# Logarithmic magnon loss in a gapped two-dimensional ferromagnet

**Model and conventions.** A CrI$_3$ memory layer is represented by a model: a honeycomb lattice of spins $S$ with

$$H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-K\sum_i (S_i^z)^2,\qquad J,K>0 .$$

Each nearest-neighbour pair is counted once, and spin operators are in units of $\hbar$. The assumed parameters are $S=$ 1.5, $J=$ 2 meV, a lattice constant $a=$ 0.7 nm and a magnon gap $\Delta=$ 0.4 meV before gating. The gate is assumed to halve $K$ and to leave $J$, $S$ and $a$ unchanged. The temperature is 10 K. All numbers below belong to this model. The magnons are treated as an ideal gas, and $x=\Delta/(k_BT)$ throughout.

## Comment 1, at the line “a magnon costs $\Delta+Dk^2$”

**Problem.** Derive $\Delta$ and $D$ from $H$, and show how much spin one magnon removes.

**Solution.** Let $|F\rangle$ have every $S_i^z=S$. A normalised single deviation at site $r$ is $|r\rangle=S_r^-|F\rangle/\sqrt{2S}$. Three energies follow, measured from $|F\rangle$.

- Each of the three bonds at $r$ changes from $-JS^2$ to $-JS(S-1)$, which costs $3JS$ in total.
- The anisotropy term changes by $-K[(S-1)^2-S^2]=(2S-1)K$.
- The transverse part of a bond moves the deviation to a neighbour with amplitude $-\tfrac J2\sqrt{2S}\sqrt{2S}=-JS$.

Plane waves on the two sublattices A and B turn this into the matrix

$$h(\mathbf k)=\begin{pmatrix}(2S-1)K+3JS&-JS\gamma\\-JS\gamma^*&(2S-1)K+3JS\end{pmatrix},\qquad \gamma=\sum_{j=1}^3e^{i\mathbf k\cdot\mathbf d_j},$$

where $\mathbf d_j$ are the vectors from an A site to its neighbours. The eigenvalues are

$$\varepsilon_\mp=(2S-1)K+JS\,(3\mp|\gamma|).$$

The differences of the $\mathbf d_j$ are lattice vectors of length $a$. Up to sign there are three of them, $\mathbf a_l$, at steps of $\pi/3$, so

$$|\gamma|^2=3+2\sum_{l=1}^3\cos(\mathbf k\cdot\mathbf a_l)=9-\sum_l(\mathbf k\cdot\mathbf a_l)^2+\dots=9-\tfrac32a^2k^2+\dots$$

Hence $|\gamma|=3-a^2k^2/4+\dots$, and the lower branch starts as

$$\varepsilon=\Delta+Dk^2,\qquad \Delta=(2S-1)K,\qquad D=\tfrac14JSa^2 .$$

Here $D=$ 0.367 meV nm$^2$. The total $S^z$ commutes with $H$, and a one-magnon state has one unit less of it than $|F\rangle$. Every magnon therefore removes one unit of spin, whatever its wavevector.

## Comment 2, at the line “magnons have no chemical potential”

**Problem.** The Hamiltonian conserves total $S^z$, and so it conserves the magnon number $N$. Why may the chemical potential still be set to zero?

**Solution.** Conservation by $H$ fixes $N$ in an isolated layer. Take instead a layer that exchanges both energy and angular momentum with its surroundings, with no constraint on the exchanged spin. Then $N$ is a free internal variable, and equilibrium at temperature $T$ minimises the free energy $F(T,N)$ with respect to it:

$$\mu=\left(\frac{\partial F}{\partial N}\right)_T=0 .$$

The premise is thus equilibrium with a spin sink. For an ideal Bose gas the mean occupation of a mode of energy $\varepsilon$ is then

$$n_B(\varepsilon)=\frac1{e^{\varepsilon/k_BT}-1}.$$

## Comment 3, at the factor $1/(4\pi D)$

**Problem.** Convert the sum over wavevectors into an energy integral.

**Solution.** In a large area with periodic boundaries, the number of modes per area in $d^2k$ is $d^2k/(2\pi)^2$. The modes with wavevector below $k$ fill a disc, so their number per area is

$$\frac{\pi k^2}{(2\pi)^2}=\frac{k^2}{4\pi}=\frac{\varepsilon-\Delta}{4\pi D}.$$

Its derivative with respect to $\varepsilon$ is the density of states,

$$g(\varepsilon)=\frac1{4\pi D}\quad(\varepsilon>\Delta),\qquad g(\varepsilon)=0\quad(\varepsilon<\Delta).$$

The density of states is a step: it has its full height directly at the gap edge. In three dimensions the same count gives a number proportional to $(\varepsilon-\Delta)^{3/2}$ and a density of states that vanishes at the edge as $(\varepsilon-\Delta)^{1/2}$. This difference decides what happens when the gap closes, because $n_B$ grows as $k_BT/\varepsilon$ at small $\varepsilon$. The integrand near $\varepsilon=0$ is then proportional to $\varepsilon^{-1}$ in two dimensions, which is not integrable, and to $\varepsilon^{-1/2}$ in three, which is.

## Comment 4, at the words “extend the band edge to infinity”

**Problem.** Find the magnon density for a band that ends at $\varepsilon_m$, and identify what is dropped when $\varepsilon_m\to\infty$.

**Solution.** Differentiation confirms the antiderivative

$$\frac{d}{d\varepsilon}\,k_BT\ln\!\left(1-e^{-\varepsilon/k_BT}\right)=\frac{1}{e^{\varepsilon/k_BT}-1}.$$

With the constant density of states,

$$n=\frac1{4\pi D}\int_\Delta^{\varepsilon_m}\!\frac{d\varepsilon}{e^{\varepsilon/k_BT}-1}
=\frac{k_BT}{4\pi D}\ln\frac{1-e^{-\varepsilon_m/k_BT}}{1-e^{-\Delta/k_BT}} .$$

The numerator tends to 1 as $\varepsilon_m\to\infty$, which leaves

$$\boxed{\,n=-\frac{k_BT}{4\pi D}\ln\!\left(1-e^{-\Delta/k_BT}\right)}$$

The minus sign makes $n$ positive, since the logarithm is that of a number below 1.

To size the dropped part, let the parabolic branch hold one mode per unit cell. The cell area is $A_c=\tfrac{\sqrt3}2a^2$, and the count of Comment 3 gives $(\varepsilon_m-\Delta)/(4\pi D)=1/A_c$, so

$$\varepsilon_m=\Delta+\frac{4\pi D}{A_c}.$$

In the model before gating this is 11.3 meV, and the extension to infinity raises $n$ by a fraction 2.1 × 10⁻⁶ of its boxed value. This tests the position of the band edge alone; Comment 8 tests the parabolic shape.

## Comment 5, at the words “diverges logarithmically”

**Problem.** Prove the logarithm with two-sided bounds, without neglecting any term.

**Solution.** Write $n=\dfrac{k_BT}{4\pi D}\,L(x)$ with $L(x)=-\ln(1-e^{-x})$. The factorisation

$$1-e^{-x}=2e^{-x/2}\sinh\frac x2$$

gives

$$L(x)=\ln\frac1x+\frac x2-\ln\frac{\sinh(x/2)}{x/2}.$$

Since $\sinh y\ge y$ for $y\ge0$, the last term lowers $L$ or leaves it unchanged. Since $1-e^{-x}\le x$, also $L\ge\ln(1/x)$. Together,

$$\ln\frac1x\;\le\;L(x)\;\le\;\ln\frac1x+\frac x2 .$$

At fixed $T>0$ the two bounds meet as $\Delta\to0$, and

$$n=\frac{k_BT}{4\pi D}\left[\ln\frac{k_BT}{\Delta}+O\!\left(\frac{\Delta}{k_BT}\right)\right].$$

The thermal energy replaces the band edge as the upper scale in the logarithm, because $n_B$ falls exponentially above it. The lower scale is the gap.

In the opposite limit $x\to\infty$, the expansion $L(x)=e^{-x}+\tfrac12e^{-2x}+\dots$ gives an activated density $n\simeq\dfrac{k_BT}{4\pi D}e^{-\Delta/k_BT}$.

The plot below shows $L(x)$ with its two bounds and the activated limit $e^{-x}$, on a logarithmic axis for $x$. Towards small $x$ the bounds close in on $L$, which becomes a straight line, the signature of the logarithm. Towards large $x$ the bounds separate and $L$ joins the activated curve.

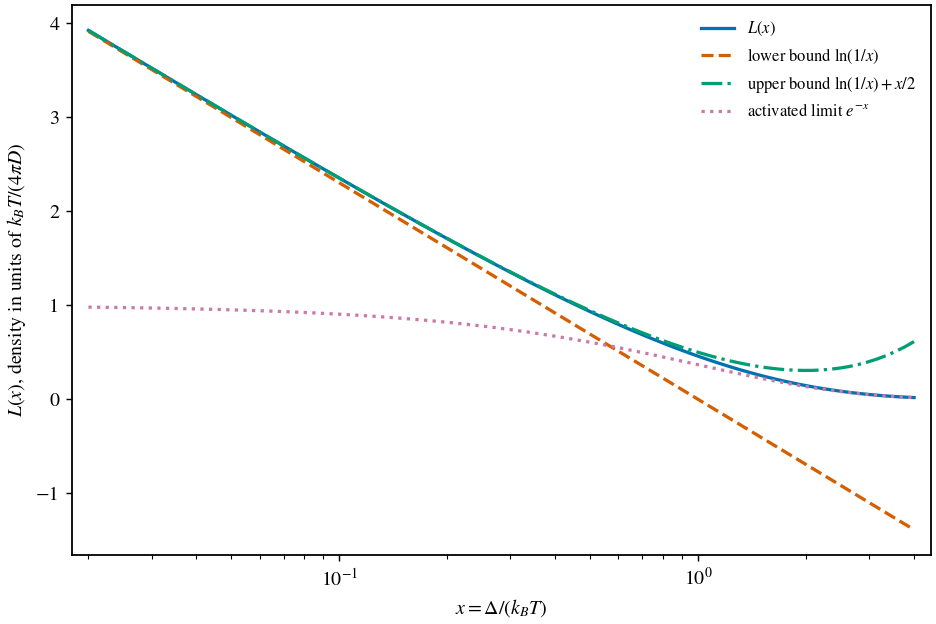

## Comment 6, at the words “so anisotropy is needed for long-range order”

**Problem.** Separate what the divergence shows from what requires a theorem.

**Solution.** A unit cell has two spins and a saturated spin of $2S$. It contains $nA_c$ magnons on average, each removing one unit. The fractional loss of magnetisation is

$$\delta=\frac{nA_c}{2S}=\frac{\sqrt3\,k_BT}{4\pi JS^2}\,L(x)\equiv c\,L(x),$$

where $D=JSa^2/4$ has been inserted and $a$ has cancelled.

By the lower bound of Comment 5, $\delta\ge1$ whenever $x\le e^{-1/c}$, which here means $x\le$ 3.5 × 10⁻¹⁷. Below that gap the formula removes at least the whole moment. As $x$ falls further, $\delta$ passes two, which is impossible: a site can hold at most $2S$ deviations, so a cell can hold at most $4S$. The divergence therefore shows that two premises, an ordered starting state and an ideal magnon gas, cannot both survive at $\Delta\to0$. It does not show which of them fails.

The Mermin–Wagner theorem closes this gap in the argument. For isotropic exchange of finite range in an infinite two-dimensional layer at $T>0$, the spontaneous magnetisation is zero. The present $H$ meets these conditions at $K=0$. Within this family of Hamiltonians, ferromagnetic order at $T>0$ thus requires $K\ne0$.

The word “anisotropy” cannot be replaced by “gap”. A field term $-g\mu_BB\sum_iS_i^z$ with $g\mu_BB>0$ raises the energy of each magnon by $g\mu_BB$, so

$$\Delta=(2S-1)K+g\mu_BB .$$

At $K=0$ the field alone keeps $n$ finite. Spontaneous magnetisation is defined by the limit $B\to0$ taken after the limit of infinite area, and in that limit this gap disappears.

## Comment 7, at the question “what does half the gap cost?”

**Problem.** Find the change in magnon density when $\Delta$ is halved at fixed $T$ and $D$.

**Solution.** Use $1-e^{-x}=(1-e^{-x/2})(1+e^{-x/2})$. The difference of the two logarithms collapses:

$$n(\Delta/2)-n(\Delta)=\frac{k_BT}{4\pi D}\ln\frac{1-e^{-x}}{1-e^{-x/2}}
=\frac{k_BT}{4\pi D}\ln\!\left(1+e^{-\Delta/2k_BT}\right).$$

For $\Delta>0$ the added density lies below $\dfrac{k_BT}{4\pi D}\ln2$ and approaches this value as $\Delta\to0$. Each further halving thus adds a bounded amount, while an unlimited number of halvings adds an unlimited amount.

The ratio of the densities behaves differently:

$$\frac{n(\Delta/2)}{n(\Delta)}=1+\frac{\ln(1+e^{-x/2})}{-\ln(1-e^{-x})} .$$

It tends to 1 for $x\to0$, where the denominator diverges. For $x\to\infty$ it grows as $e^{x/2}$, because both densities are then activated. At low temperature, halving the gap multiplies a small loss by a large factor; near gap closure it adds a fixed step to a large loss.

## Comment 8, at the gated memory layer

**Problem.** The gate halves the gap of the model layer at 10 K. Find (a) the magnetisation loss before and after, (b) the error from the parabolic band, (c) the temperature at which the gated layer regains its former magnon density, and (d) the change in the barrier for coherent reversal of a square bit of side 10 nm.

**Solution.** (a) The boxed formula and $\delta=nA_c/(2S)$ give the third and fourth columns.

| State | $\Delta$ (meV) | $n$ (nm$^{-2}$) | $\delta$, formula (%) | $\delta$, lattice (%) |
|---|---|---|---|---|
| before gating | 0.4 | 0.185 | 2.61 | 2.73 |
| gated | 0.200 | 0.294 | 4.16 | 4.31 |

The density rises by a factor 1.59. The increase agrees with the identity of Comment 7. Both losses stay below one twentieth of the saturated moment.

(b) The last column keeps both branches of Comment 1 over the full Brillouin zone. With $\mathbf k\cdot\mathbf a_1=2\pi u$ and $\mathbf k\cdot\mathbf a_2=2\pi v$ for two lattice vectors at an angle $\pi/3$,

$$\delta_{\rm lat}=\frac1{2S}\int_0^1\!\!du\int_0^1\!\!dv\,\big[n_B(\varepsilon_-)+n_B(\varepsilon_+)\big],$$

$$|\gamma|^2=3+2\cos2\pi u+2\cos2\pi v+2\cos2\pi(u-v).$$

The lattice loss exceeds the formula by 4.5 % before gating and by 3.8 % after it.

(c) The required temperature $T'$ satisfies

$$T'\,L\!\left(\frac{\Delta}{2k_BT'}\right)=T\,L\!\left(\frac{\Delta}{k_BT}\right).$$

A bracket comes first. At $T'=T$ the gated layer has more magnons than before gating. At $T'=T/2$ the argument of $L$ is the original one while the prefactor is halved, so the gated layer has half the original density. Since $n$ rises with temperature at fixed gap, one solution lies between $T/2$ and $T$. Numerically, $T'=$ 7.49 K.

(d) Rotate all spins together by an angle $\theta$ from the easy axis, each in a spin-coherent state. The exchange energy stays at $-JS^2$ per bond. Perpendicular to its direction, a coherent state has a mean squared spin component of $[S(S+1)-S^2]/2=S/2$, so

$$\langle(S^z)^2\rangle=S^2\cos^2\theta+\tfrac S2\sin^2\theta .$$

The energy maximum at $\theta=\pi/2$ lies above the starting state by

$$K\left(S^2-\tfrac S2\right)=\tfrac12S\Delta\quad\text{per spin}.$$

A bit of area $A$ has $A/A_c$ cells with two spins each, and hence the barrier $E_b=SA\Delta/A_c$ along this path. In units of $k_BT$ it falls from 164 to 82.0.

The two consequences of gating scale differently. The coherent barrier is proportional to $\Delta$ and is halved. The magnetisation depends on $\Delta$ through the logarithm, and by the formula it falls from 97.4 % to 95.8 % of saturation.